# Exchange isotherm and demixing threshold of a two-component monolayer

## Question

A metal line in a chip's wiring carries a full monolayer of molecular inhibitors. Dodecanethiol (A) from a dilute solution displaces octadecanethiol (B) one for one. The line is treated as a model system with $N$ equivalent sites, each holding one molecule, A or B. The fraction of sites held by A is $x=N_A/N$, and the mixing energy per molecule is $Wx(1-x)$.

(a) Derive the exchange isotherm and the condition for a discontinuous replacement by minimising a free energy. (10 marks)

(b) Derive both again from a partition function, without using the mixing entropy. (10 marks)

(c) State what each route assumes. (4 marks)

(d) Evaluate the replacement at 300 K for an assumed mixing energy $W=kT$, and compare it with a second model monolayer that has an assumed ratio $W/kT=$ 3. (6 marks)

## Conventions

A positive $W$ means that mixing raises the energy. The constant $k$ is Boltzmann's constant, $T$ is the temperature, and $c_A$ and $c_B$ are the concentrations in the solution at equilibrium with the monolayer. The solution is so large that exchange leaves both concentrations fixed.

Let $g_A$ and $g_B$ be the free energies per molecule of the pure A and pure B monolayers. In the dilute solution the chemical potentials are

$$\mu_i=\mu_i^\circ+kT\ln\frac{c_i}{c^\circ},\qquad i=A,B,$$

with the same standard concentration $c^\circ$ for both. The exchange reaction is

$$\mathrm{A(solution)}+\mathrm{B(monolayer)}\rightleftharpoons \mathrm{A(monolayer)}+\mathrm{B(solution)}.$$

With the pure monolayers as reference states, its equilibrium constant is

$$K=\exp\left[-\frac{(g_A-g_B)-(\mu_A^\circ-\mu_B^\circ)}{kT}\right].$$

Two dimensionless quantities shorten the algebra:

$$w=\frac{W}{kT},\qquad \eta=\ln\frac{Kc_A}{c_B}=\frac{(\mu_A-\mu_B)-(g_A-g_B)}{kT}.$$

The second form of $\eta$ follows from inserting $K$ and the two chemical potentials.

## (a) First derivation: minimum of the free energy

**Free energy of the monolayer.** The energy depends on the number $N_A$ and not on the arrangement, so all $N!/(N_A!\,N_B!)$ arrangements have equal weight. Stirling's formula gives, per site and for large $N$,

$$-\frac1N\ln\frac{N!}{N_A!\,N_B!}\to x\ln x+(1-x)\ln(1-x).$$

The free energy per site is therefore

$$f(x)=xg_A+(1-x)g_B+Wx(1-x)+kT\left[x\ln x+(1-x)\ln(1-x)\right].$$

**Equilibrium with the solution.** When one A enters the monolayer and one B leaves it, the solution loses $\mu_A$ and gains $\mu_B$. At fixed temperature and concentrations, the equilibrium state minimises $f(x)-x(\mu_A-\mu_B)$. Division by $kT$ and removal of the constant $g_B/kT$ leave

$$\omega(x)=x\ln x+(1-x)\ln(1-x)+wx(1-x)-\eta x.$$

Its slope is

$$\omega'(x)=\ln\frac{x}{1-x}+w(1-2x)-\eta .$$

The slope tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to1$. The minimum thus lies inside the interval, where $\omega'=0$. This is the exchange isotherm:

$$\boxed{\ln\frac{x}{1-x}+\frac{W}{kT}(1-2x)=\ln\frac{Kc_A}{c_B}}$$

**Continuous replacement.** Call the left-hand side $L(x)$. Its derivative is

$$L'(x)=\omega''(x)=\frac{1}{x(1-x)}-2w .$$

Since $x(1-x)\le 1/4$, with equality at $x=1/2$,

$$L'(x)\ge 4-2w .$$

For $w<2$ the function $L$ rises strictly from $-\infty$ to $+\infty$. Each value of $\eta$ then has one solution $x$, which varies continuously with slope

$$\frac{dx}{d\eta}=\frac{1}{\dfrac{1}{x(1-x)}-2w}.$$

At $w=2$ the derivative $L'$ vanishes at the single point $x=1/2$. The function $L$ is still strictly increasing, so $x$ is still continuous, but $dx/d\eta$ diverges at $x=1/2$.

**Discontinuous replacement.** For $w>2$ the derivative $L'$ is negative around $x=1/2$, and some values of $\eta$ have three solutions. The global minimum of $\omega$ selects among them. All terms of $\omega$ except $-\eta x$ are unchanged when $x$ and $1-x$ are interchanged, so

$$\omega(x)-\omega(1-x)=\eta(1-2x).$$

For $\eta>0$ and $x>1/2$ the right-hand side is negative. Each composition above one half then lies lower than its mirror image, and the global minimum has $x\ge1/2$. The value $x=1/2$ itself is excluded because $L(1/2)=0\ne\eta$.

On $1/2<x<1$ the derivative $L'$ increases with $x$, so $L$ is convex there. It starts at zero, first falls, and then rises to $+\infty$. It therefore has one zero $x_+$ in this interval. For $\eta>0$ the equation $L=\eta$ has one solution above $1/2$. This solution exceeds $x_+$ and tends to $x_+$ as $\eta\to0^+$.

The interchange of A and B gives the mirror result for $\eta<0$: the composition tends to $x_-=1-x_+$ as $\eta\to0^-$. The composition hence jumps from $x_-$ to $x_+$ at $\eta=0$, that is, at

$$\boxed{\frac{Kc_A}{c_B}=1\qquad\text{for}\qquad W>2kT}$$

The first derivative of the minimised free energy with respect to $\eta$ is $-x$ in units of $kT$ per site. Its jump makes the transition first order.

**Demixing.** At $\eta=0$ and $w>2$ the function $\omega$ has two equally deep minima, $x_-$ and $x_+$, and is higher everywhere between them. Consider a monolayer cut off from the solution, with overall composition between $x_-$ and $x_+$. If boundaries between regions cost no free energy, it lowers its free energy by splitting into regions of compositions $x_-$ and $x_+$. The terms linear in $x$ do not alter this comparison, because their sum over the regions is fixed by the overall composition. For $w\le2$ the free energy is convex and no split lowers it. The threshold of the jump is thus also the threshold of demixing.

## (b) Second derivation: partition function and Gaussian transform

**Sum over states.** Give each site a variable $s_i=+1$ for A and $s_i=-1$ for B, and let $M=\frac1N\sum_i s_i$. Then $N_A=N(1+M)/2$ and $N_B=N(1-M)/2$. The total mixing energy is

$$N\,Wx(1-x)=\frac{WN_AN_B}{N}=\frac{NW}{4}(1-M^2).$$

In contact with the solution, each arrangement has the Boltzmann weight $\exp(\eta N_A-wN_AN_B/N)$, apart from a factor common to all arrangements. Hence

$$Z=e^{N(\eta/2-w/4)}\sum_{\{s_i\}}\exp\left[\frac{Nw}{4}M^2+\frac{N\eta}{2}M\right].$$

**Decoupling the sites.** For $w>0$, completing the square in a Gaussian integral gives

$$e^{NwM^2/4}=\sqrt{\frac{Nw}{4\pi}}\int_{-\infty}^{\infty}dy\,\exp\left[-\frac{Nw}{4}y^2+\frac{Nw}{2}My\right].$$

The exponent is now linear in $M$, so the sum factorises. Each site contributes

$$\sum_{s=\pm1}e^{s(wy+\eta)/2}=2\cosh\frac{wy+\eta}{2}.$$

The partition function becomes

$$Z=e^{N(\eta/2-w/4)}\sqrt{\frac{Nw}{4\pi}}\int_{-\infty}^{\infty}dy\,e^{-N\varphi(y)},$$

$$\varphi(y)=\frac{w}{4}y^2-\ln\left[2\cosh\frac{wy+\eta}{2}\right].$$

**Mean composition.** Since $\eta$ multiplies $N_A$ in the weight, the mean composition is

$$\bar x=\frac1N\frac{\partial\ln Z}{\partial\eta}=\frac12+\frac12\left\langle\tanh\frac{wy+\eta}{2}\right\rangle,$$

where the average over $y$ has the weight $e^{-N\varphi(y)}$. As $N\to\infty$ this weight concentrates at the global minimum $y^*$ of $\varphi$, by Laplace's method. The derivative is

$$\varphi'(y)=\frac w2\left[y-\tanh\frac{wy+\eta}{2}\right],$$

so that $y^*=\tanh[(wy^*+\eta)/2]$ and $\bar x=(1+y^*)/2$. Inverting the hyperbolic tangent gives

$$\ln\frac{1+y^*}{1-y^*}=wy^*+\eta .$$

With $y^*=2x-1$, where $x$ now denotes $\bar x$, this reads

$$\ln\frac{x}{1-x}+w(1-2x)=\eta,$$

which is the isotherm of part (a).

**Selection of the minimum.** Take $\eta>0$ and $y>0$. Then

$$\varphi(-y)-\varphi(y)=\ln\frac{\cosh[(wy+\eta)/2]}{\cosh[(wy-\eta)/2]}>0,$$

because $wy+\eta>|wy-\eta|$. The global minimum is therefore not at negative $y$. It is not at $y=0$ either, since $\varphi'(0)=-(w/2)\tanh(\eta/2)<0$.

For $y\ge0$ the function $q(y)=\tanh[(wy+\eta)/2]-y$ is concave, positive at $y=0$ and negative at $y=1$. It has one positive root, which is $y^*$. The root is a crossing with negative slope, so $y^*$ varies continuously with $\eta$ for $\eta>0$. It also increases with $\eta$, because $q$ does.

**Limit at equal weights.** As $\eta\to0^+$, the root tends to a non-negative solution of

$$y=\tanh\frac{wy}{2}.$$

- For $0<w\le2$ and $y>0$, the inequality $\tanh u<u$ gives $\tanh(wy/2)<wy/2\le y$. The limit is zero. By the symmetry $\varphi(y;\eta)=\varphi(-y;-\eta)$, the limit from negative $\eta$ is also zero, and the replacement is continuous.
- For $w>2$, the curve $\tanh(wy/2)$ leaves the origin with slope $w/2>1$ and is concave, so there is one positive solution $y_0$. At $y=y_0$ and $\eta>0$ the function $q$ is positive, hence $y^*>y_0$ and the limit is $y_0$. From negative $\eta$ the limit is $-y_0$.

The composition jumps at $Kc_A/c_B=1$ between

$$x_\pm=\frac{1\pm y_0}{2},\qquad x_+-x_-=y_0,\qquad y_0=\tanh\frac{Wy_0}{2kT}.$$

This repeats the threshold $W=2kT$ and adds an equation for the size of the jump.

## (c) What each route assumes

**Premises shared by both routes**

- The monolayer stays full, its sites are equivalent, and one A replaces one B.
- The mixing energy is $Wx(1-x)$ per molecule for every arrangement, with $W$ and $K$ independent of $x$.
- The solution is ideally dilute and keeps $c_A$ and $c_B$ fixed.
- The number of sites is large, and the monolayer reaches equilibrium.

**Premises of the first route**

- Equilibrium is the global minimum of a free energy, whose entropy comes from counting arrangements with Stirling's formula.
- The argument holds for either sign of $W$.
- The statement on demixing of an isolated monolayer also assumes regions large enough to have their own $f(x)$ and boundaries without free energy.

**Premises of the second route**

- Arrangements follow the Boltzmann distribution at fixed $\eta$. The selected composition follows from these weights, without a separate minimum principle.
- The real Gaussian transform requires $W>0$. For $W=0$ the sum factorises directly into $Z=(1+e^\eta)^N$, which gives $x=e^\eta/(1+e^\eta)$.
- The limit $N\to\infty$ enters through Laplace's method instead of Stirling's formula.

The routes are independent in method but share the model energy. Their agreement checks the algebra and does not test that energy.

## (d) Evaluation

**Mixing energy equal to $kT$.** At 300 K the assumed $W=kT$ is 25.9 meV. Here $w=1<2$, so dodecanethiol replaces octadecanethiol continuously in this model. If $W$ is held at this value while the temperature changes, the threshold $W=2kT$ lies at 150 K.

The isotherm in the form

$$\frac{Kc_A}{c_B}=\frac{x}{1-x}\,e^{w(1-2x)}$$

gives the following values.

| Fraction $x$ of A | $Kc_A/c_B$ for $W=0$ | $Kc_A/c_B$ for $W=kT$ |
|---|---|---|
| 0.1 | 0.111 | 0.247 |
| 0.25 | 0.333 | 0.550 |
| 0.5 | 1 | 1 |
| 0.75 | 3 | 1.82 |
| 0.9 | 9 | 4.04 |

Between the first and last rows the concentration ratio rises by a factor of 81 for $W=0$ and 16.4 for $W=kT$. The mixing energy narrows the replacement. At $x=1/2$ the slope $dx/d\eta=1/(4-2w)$ is $1/2$ for $W=kT$, twice its value for $W=0$.

For an assumed $K$ of 0.5 and a given ratio $c_A/c_B$ of 5, the right-hand side of the isotherm is $\eta=$ 0.916. The solution is $x=$ 0.828, whereas $W=0$ would give 0.714. To reach $x=$ 0.9 with the same $K$ and $W=kT$, the solution needs $c_A/c_B=$ 8.09.

**Mixing energy equal to $3kT$.** Now $w=3>2$, and the replacement is discontinuous. The equation $y_0=\tanh(3y_0/2)$ has the positive root 0.859. At $Kc_A/c_B=1$ the equilibrium fraction of A jumps from 0.0707 to 0.929.

The premise of equilibrium fixes the position of this jump. If the monolayer instead stays in a local minimum of $\omega$ while $c_A/c_B$ rises, the B-rich state persists until $L'(x)=0$, at

$$x_s=\frac12\left(1-\sqrt{1-\frac2w}\right).$$

For $w=3$ this is $x_s=$ 0.211, and the isotherm places the end of the B-rich state at $Kc_A/c_B=$ 1.51. By the symmetry between A and B, the A-rich state persists on the way back until $Kc_A/c_B=$ 0.660. The equilibrium jump at $Kc_A/c_B=1$ lies between these two limits.

The fraction $x$ of A is varied along the horizontal axis, and the isotherm gives the corresponding $\eta=\ln(Kc_A/c_B)$ for fixed $W/kT=1$, 2 and 3. The curve for $W=kT$ rises throughout, while the one for $W=2kT$ is level at $x=1/2$. For $W=3kT$ the curve has a maximum and a minimum, where the B-rich and A-rich states end, and the equilibrium jump at $\eta=0$ joins its two outer crossings with the horizontal line.

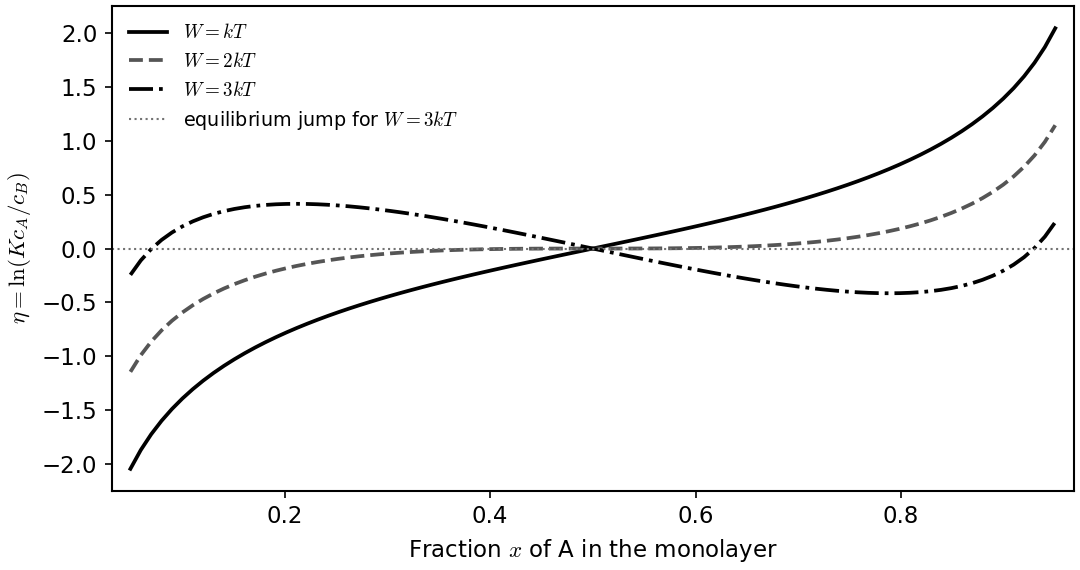

